# The third-order response of a two-level system from one line-shape function

## Model and conventions

An electron has a ground state $|0\rangle$ and an excited state $|1\rangle$. It is coupled to a bath of harmonic vibrations with angular frequencies $\nu_j$ and boson operators obeying $[b_j,b_k^\dagger]=\delta_{jk}$:

$$H=|0\rangle\langle 0|\,H_0+|1\rangle\langle 1|\,H_1,$$

$$H_0=\sum_j\hbar\nu_j b_j^\dagger b_j,\qquad H_1=H_0+\hbar\omega+\hbar u,\qquad u=\sum_j\nu_j d_j\,(b_j+b_j^\dagger).$$

The real, dimensionless numbers $d_j$ displace the oscillators in the excited state without changing their frequencies. The operator $\hbar u$ is the fluctuation of the energy gap about its ground-state mean $\hbar\omega$. No term of $H$ transfers population between the two states.

A classical electric field $E(t)$ couples through $-\mu V E(t)$, with $V=|0\rangle\langle 1|+|1\rangle\langle 0|$. The transition dipole $\mu$ is real and independent of the vibrational coordinates (the Condon approximation).

Before the light arrives, the electron is in $|0\rangle$ and the bath is in equilibrium at temperature $T$. This state has the density operator $\rho$, and $\langle X\rangle=\mathrm{Tr}(\rho X)$. The mode occupations are $n_j=1/(e^{\hbar\nu_j/k_BT}-1)$. The dipole evolves as $V(t)=e^{iHt/\hbar}Ve^{-iHt/\hbar}$, and bath operators evolve in the same way with $H_0$. A star denotes the complex conjugate and a dot the time derivative.

## Problem 1. The line-shape function

Calculate the gap correlation function $C(t)=\langle u(t)u(0)\rangle$ and its double time integral, the line-shape function

$$g(t)=\int_0^t d\tau\int_0^\tau d\tau'\,C(\tau').$$

Find how $g$ behaves under $t\to-t$ and at short times.

**Solution.** Each mode evolves as $b_j(t)=b_je^{-i\nu_jt}$. The nonzero pair averages are $\langle b_j^\dagger b_j\rangle=n_j$ and $\langle b_jb_j^\dagger\rangle=n_j+1$, so

$$C(t)=\sum_j\nu_j^2d_j^2\left[(2n_j+1)\cos\nu_jt-i\sin\nu_jt\right].\tag{1}$$

Integrating twice from zero gives

$$g(t)=\sum_jd_j^2\left[(2n_j+1)(1-\cos\nu_jt)+i(\sin\nu_jt-\nu_jt)\right].\tag{2}$$

The real part is even in $t$ and the imaginary part is odd, hence

$$g(-t)=g^*(t).\tag{3}$$

Define the variance of the gap frequency, $\Delta^2=C(0)$, and the reorganization energy $\hbar\lambda$, with $\lambda=\sum_j\nu_jd_j^2$. Since $g(0)=\dot g(0)=0$ and $\ddot g=C$, the short-time form is $g(t)=\Delta^2t^2/2+O(t^3)$.

## Problem 2. Gaussian averages

Let $A_1,\dots,A_m$ be linear combinations of the $b_j$ and $b_j^\dagger$. Show that

$$\left\langle e^{A_1}\cdots e^{A_m}\right\rangle=\exp\left[\frac12\sum_k\langle A_k^2\rangle+\sum_{k<l}\langle A_kA_l\rangle\right].\tag{4}$$

**Solution.** Wick's theorem holds for the thermal state of a harmonic Hamiltonian. For one linear operator $A$ it makes the odd moments vanish and gives $\langle A^{2p}\rangle=(2p-1)!!\,\langle A^2\rangle^p$. With $(2p-1)!!/(2p)!=1/(2^pp!)$, the exponential series sums to

$$\langle e^A\rangle=e^{\langle A^2\rangle/2}.$$

The cumulants of $A$ are the Taylor coefficients of $\ln\langle e^{zA}\rangle$, multiplied by the factorial of their order. All cumulants beyond the second therefore vanish, which is the meaning of Gaussian fluctuations.

The commutators $[A_k,A_l]$ are numbers, so the Baker–Campbell–Hausdorff formula reduces to

$$e^{A_1}\cdots e^{A_m}=\exp\left(\sum_kA_k\right)\exp\left(\frac12\sum_{k<l}[A_k,A_l]\right).$$

Average the first factor with $A=\sum_kA_k$. Each pair $k<l$ then contributes $\frac12\langle A_kA_l+A_lA_k\rangle+\frac12[A_k,A_l]=\langle A_kA_l\rangle$ to the exponent, which proves (4).

## Problem 3. The four-point dipole correlation

Express

$$F(\tau_1,\tau_2,\tau_3,\tau_4)=\langle V(\tau_1)V(\tau_2)V(\tau_3)V(\tau_4)\rangle$$

through $g$ for arbitrary times. Write $\tau_{kl}=\tau_k-\tau_l$.

**Solution.** Read from the right, the four dipole operators raise, lower, raise and lower the electron. The bath evolves with $H_1$ between $\tau_4$ and $\tau_3$ and again between $\tau_2$ and $\tau_1$:

$$F=\langle W(\tau_1,\tau_2)W(\tau_3,\tau_4)\rangle,\qquad W(\tau,\tau')=e^{iH_0\tau/\hbar}e^{-iH_1(\tau-\tau')/\hbar}e^{-iH_0\tau'/\hbar}.$$

Introduce $B=\sum_jd_j(b_j^\dagger-b_j)$, which shifts each oscillator according to $e^{-B}b_je^{B}=b_j+d_j$. Completing the square in $H_1$ gives

$$H_1=e^{-B}H_0e^{B}+\hbar(\omega-\lambda),$$

and therefore

$$W(\tau,\tau')=e^{-i(\omega-\lambda)(\tau-\tau')}\,e^{-B(\tau)}e^{B(\tau')}.$$

Apart from a phase, $F$ now has the form (4), with $A_k=\sigma_kB(\tau_k)$ and $\sigma_k=(-1)^k$. The pair average is $\langle B(t)B(0)\rangle=-K(t)$, where

$$K(t)=\sum_jd_j^2\left[(2n_j+1)\cos\nu_jt-i\sin\nu_jt\right].$$

Comparison with (2) shows that $K(0)-K(t)=g(t)+i\lambda t$. Because $\sum_{k<l}\sigma_k\sigma_l=-2$, the exponent in (4) becomes

$$-2K(0)-\sum_{k<l}\sigma_k\sigma_lK(\tau_{kl})=\sum_{k<l}\sigma_k\sigma_l\left[g(\tau_{kl})+i\lambda\tau_{kl}\right].$$

The terms in $\lambda$ add up to $-i\lambda(\tau_{12}+\tau_{34})$ and cancel the $\lambda$ in the phases of the two factors $W$. The result is

$$\ln F=-i\omega(\tau_{12}+\tau_{34})-g(\tau_{12})+g(\tau_{13})-g(\tau_{14})-g(\tau_{23})+g(\tau_{24})-g(\tau_{34}).\tag{5}$$

Since $V^2=1$, setting $\tau_1=t$ and the other times to zero gives the two-point function $\langle V(t)V(0)\rangle=e^{-i\omega t-g(t)}$. The free decay of the dipole thus has the envelope $e^{-G(t)}$, with $G=\mathrm{Re}\,g$.

## Problem 4. The four response pathways

The response function $S$ is defined by the dipole induced at third order in the field:

$$p^{(3)}(t)=\int_0^\infty\!dt_3\int_0^\infty\!dt_2\int_0^\infty\!dt_1\,S(t_1,t_2,t_3)\,E(t-t_3)\,E(t-t_3-t_2)\,E(t-t_3-t_2-t_1).$$

Here $t_1$ separates the first two interactions with the field, the waiting time $t_2$ separates the second from the third, and $t_3$ runs from the third to the observation. Express $S$ through $g$.

**Solution.** Put $s_0=0$, $s_1=t_1$, $s_2=t_1+t_2$, $s_3=t_1+t_2+t_3$ and $V_k=V(s_k)$. Each iteration of the von Neumann equation in the interaction picture supplies a factor $i\mu/\hbar$ and a commutator with $V$. Cyclic invariance of the trace moves the three commutators off $\rho$:

$$S=\left(\frac{i}{\hbar}\right)^3\mu^4\,\big\langle[[[V_3,V_2],V_1],V_0]\big\rangle.$$

The commutators expand into eight products. The four with a plus sign have the averages

$$R_1=\langle V_1V_2V_3V_0\rangle,\quad R_2=\langle V_0V_2V_3V_1\rangle,\quad R_3=\langle V_0V_1V_3V_2\rangle,\quad R_4=\langle V_3V_2V_1V_0\rangle.$$

The four with a minus sign are the same products in reverse order. As $V$ is Hermitian, their averages are the $R_a^*$, so

$$S=\frac{2\mu^4}{\hbar^3}\,\mathrm{Im}\sum_{a=1}^4R_a.\tag{6}$$

Each pathway $R_a$ is a value of $F$, with these time differences:

| Pathway | $\tau_{12}$ | $\tau_{13}$ | $\tau_{14}$ | $\tau_{23}$ | $\tau_{24}$ | $\tau_{34}$ |
|---|---|---|---|---|---|---|
| $R_1$ | $-t_2$ | $-(t_2+t_3)$ | $t_1$ | $-t_3$ | $s_2$ | $s_3$ |
| $R_2$ | $-s_2$ | $-s_3$ | $-t_1$ | $-t_3$ | $t_2$ | $t_2+t_3$ |
| $R_3$ | $-t_1$ | $-s_3$ | $-s_2$ | $-(t_2+t_3)$ | $-t_2$ | $t_3$ |
| $R_4$ | $t_3$ | $t_2+t_3$ | $s_3$ | $t_2$ | $s_2$ | $t_1$ |

Insert them in (5) and remove the negative arguments with (3). This gives the **cumulant form of the third-order response**:

$$\begin{aligned}
R_1&=e^{-i\omega t_1-i\omega t_3}\exp\big[-g^*(t_3)-g(t_1)-g^*(t_2)+g^*(t_2+t_3)+g(t_1+t_2)-g(t_1+t_2+t_3)\big],\\
R_2&=e^{+i\omega t_1-i\omega t_3}\exp\big[-g^*(t_3)-g^*(t_1)+g(t_2)-g(t_2+t_3)-g^*(t_1+t_2)+g^*(t_1+t_2+t_3)\big],\\
R_3&=e^{+i\omega t_1-i\omega t_3}\exp\big[-g(t_3)-g^*(t_1)+g^*(t_2)-g^*(t_2+t_3)-g^*(t_1+t_2)+g^*(t_1+t_2+t_3)\big],\\
R_4&=e^{-i\omega t_1-i\omega t_3}\exp\big[-g(t_3)-g(t_1)-g(t_2)+g(t_2+t_3)+g(t_1+t_2)-g(t_1+t_2+t_3)\big].
\end{aligned}\tag{7}$$

No expansion in the $d_j$ was truncated. Equation (7) therefore holds at any coupling strength and temperature under the premises used: two levels, displaced harmonic modes of unchanged frequency, a constant dipole, a thermal initial state and no population decay.

In $R_1=\mathrm{Tr}(V_3V_0\rho V_1V_2)$ and $R_2=\mathrm{Tr}(V_3V_1\rho V_0V_2)$, the first two interactions act on opposite sides of $\rho$. The electron then spends $t_2$ in the excited state, and these are the stimulated-emission pathways. In $R_3$ and $R_4$ the first two interactions act on the same side and return the electron to $|0\rangle$. These are the ground-state bleach pathways.

## Problem 5. Frequency shift and photon echo

Expand $\ln R_2$ and $\ln R_3$ to second order in $t_1$ and $t_3$ at fixed $t_2$. Find the frequency at which each starts to radiate, and compare the moduli of all four pathways.

**Solution.** Taylor expansion about $t_2$, with $\ddot g=C$, gives

$$g(t_2)-g(t_2+t_3)\simeq-\dot g(t_2)\,t_3-\tfrac12C(t_2)\,t_3^2,$$

$$g^*(t_1+t_2+t_3)-g^*(t_1+t_2)\simeq\dot g^*(t_2)\,t_3+C^*(t_2)\left(t_1t_3+\tfrac12t_3^2\right).$$

Adding the short-time forms of the remaining two terms yields

$$\ln R_2\simeq i\omega t_1-i\Omega(t_2)\,t_3-\tfrac12\Delta^2(t_1^2+t_3^2)+C^*(t_2)\,t_1t_3-i\,\mathrm{Im}\,C(t_2)\,t_3^2,$$

where

$$\Omega(t_2)=\omega+2\,\mathrm{Im}\,\dot g(t_2)=\omega-2\sum_j\nu_jd_j^2\,(1-\cos\nu_jt_2).\tag{8}$$

In $R_3$ all four terms containing $t_2$ are conjugated, so the terms in $\dot g$ and in $C\,t_3^2$ cancel:

$$\ln R_3\simeq i\omega(t_1-t_3)-\tfrac12\Delta^2(t_1^2+t_3^2)+C^*(t_2)\,t_1t_3.$$

For $t_1,t_3\to0$ the bleach radiates at $\omega$ and the stimulated emission at $\Omega(t_2)$. The difference $\omega-\Omega(t_2)$ is the dynamic Stokes shift. It contains no $n_j$ and so is independent of temperature.

The moduli follow from the real parts of the exponents in (7), without expansion:

$$\ln|R_{2,3}|=-G(t_1)-G(t_3)+f,\qquad\ln|R_{1,4}|=-G(t_1)-G(t_3)-f,\tag{9}$$

$$f=G(t_2)-G(t_2+t_3)-G(t_1+t_2)+G(t_1+t_2+t_3).$$

To second order, $f\simeq\Delta^2M\,t_1t_3$, with the normalized gap memory $M=\mathrm{Re}\,C(t_2)/\Delta^2$. Completing the square gives

$$\ln|R_{2,3}|\simeq-\tfrac12\Delta^2(t_3-Mt_1)^2-\tfrac12\Delta^2(1-M^2)\,t_1^2.$$

At this order and for $M>0$, the moduli of $R_2$ and $R_3$ rise to a maximum at $t_3=Mt_1$. This revival is the photon echo, and $R_2$ and $R_3$ are called rephasing pathways. For $R_1$ and $R_4$ the sign of $M$ is reversed, so their moduli fall from $t_3=0$ onward.

## Problem 6. A trapped electron in a gate oxide

Treat an electron bound at a defect in a gate oxide as a model two-level system. Assume a mean gap $\hbar\omega$ of 2.0 eV and a reorganization energy $\hbar\lambda$ of 150 meV. Assume also that the phonons form a continuum with the spectral density

$$J(\nu)=\sum_j\nu_j^2d_j^2\,\delta(\nu-\nu_j)=\lambda\,\frac{\nu}{\nu_c}\,e^{-\nu/\nu_c},$$

with an assumed cutoff $\hbar\nu_c$ of 10 meV. All results below belong to this model.

At a temperature of 300 K, find the spread of the gap and the Stokes shift. Then take $t_1$ = 15 fs and evaluate the moduli of the pathways at $t_3=t_1$ for waiting times of 0, 30, 100 and 300 fs.

**Solution.** The spectral density satisfies $\int_0^\infty J(\nu)\,d\nu/\nu=\lambda$, as the definition of $\lambda$ requires. Introduce $y=\nu/\nu_c$, $x=\nu_ct$ and $\theta=k_BT/\hbar\nu_c$, which here equals 2.59. With $2n+1=\coth(y/2\theta)$, the real parts of (1) and (2) become

$$\mathrm{Re}\,C(t)=\lambda\nu_c\int_0^\infty y\,e^{-y}\coth\frac{y}{2\theta}\,\cos xy\;dy,$$

$$G(t)=\frac{\lambda}{\nu_c}\int_0^\infty\frac{e^{-y}}{y}\coth\frac{y}{2\theta}\,(1-\cos xy)\;dy.$$

Numerical integration at $t=0$ gives a root-mean-square gap fluctuation $\hbar\Delta$ of 89.1 meV. The dephasing time $1/\Delta$ is 7.39 fs, shorter than the bath time $1/\nu_c$ of 65.8 fs.

Write $x_1=\nu_ct_1$ and $x_2=\nu_ct_2$. Equation (8) becomes

$$\Omega(t_2)=\omega-2\lambda\int_0^\infty e^{-y}(1-\cos x_2y)\,dy=\omega-2\lambda\,\frac{x_2^2}{1+x_2^2}.$$

The Stokes shift in energy grows toward $2\hbar\lambda$ = 300 meV and reaches half of this value at $t_2=1/\nu_c$.

For the moduli, set $t_3=t_1$ in (9) and use the identity

$$2\cos[(x_1+x_2)y]-\cos x_2y-\cos[(2x_1+x_2)y]=2(1-\cos x_1y)\cos[(x_1+x_2)y].$$

The terms of (9) then combine into one integral,

$$\ln|R_a|=-\frac{2\lambda}{\nu_c}\int_0^\infty\frac{e^{-y}}{y}\coth\frac{y}{2\theta}\,(1-\cos x_1y)\,\Big(1\mp\cos[(x_1+x_2)y]\Big)\,dy,\tag{10}$$

with the upper sign for $R_2$ and $R_3$ and the lower sign for $R_1$ and $R_4$. Equation (10) does not use the short-time expansion of Problem 5. It gives the last two columns of the table.

| $t_2$ (fs) | $M$ | $\hbar\Omega$ (eV) | $\lvert R_2\rvert=\lvert R_3\rvert$ | $\lvert R_1\rvert=\lvert R_4\rvert$ |
|---|---|---|---|---|
| 0 | 1 | 2.000 | 0.808 | 3.49 × 10⁻⁴ |
| 30 | 0.814 | 1.948 | 0.260 | 0.00109 |
| 100 | 0.291 | 1.791 | 0.0450 | 0.00627 |
| 300 | 0.0447 | 1.714 | 0.0199 | 0.0142 |

At $t_3=0$ the function $f$ vanishes, so every pathway starts from the modulus $e^{-G(t_1)}$ = 0.130, whatever the waiting time. For the first two waiting times, the rephasing pathways are above this starting value at $t_3=t_1$: the echo recovers amplitude that was lost during $t_1$. For the last two they are below it.

When does the echo arrive, and how long a wait does it survive? The figure shows the moduli (9) against $t_3$ for $t_1$ = 15 fs and $T$ = 300 K: at zero waiting time, $|R_{2,3}|$ rises to a maximum close to $t_3=t_1$, while $|R_{1,4}|$ falls from the start. As $t_2$ grows, the maximum becomes lower and moves toward $t_3=0$, and at 300 fs almost no revival is left.

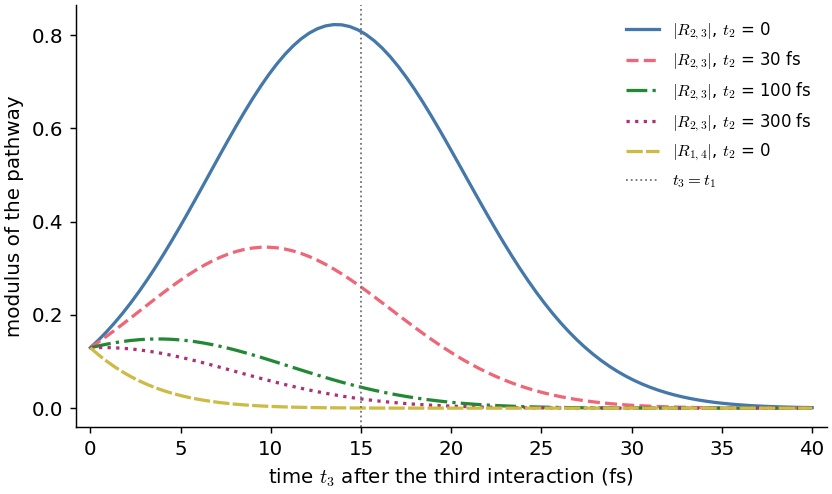

As $t_2\to\infty$, the term in (10) that contains $\cos[(x_1+x_2)y]$ vanishes by the Riemann–Lebesgue lemma, because the factor multiplying it is integrable. All four moduli then tend to $e^{-2G(t_1)}$ = 0.0168, the product of two independent free decays. The ratio $|R_2|/|R_1|=e^{2f}$ therefore tracks how much memory of its gap the model trap retains. It falls from 2320 at zero waiting time to 1.40 at 300 fs, while the stimulated emission moves from 2.000 eV to 1.714 eV.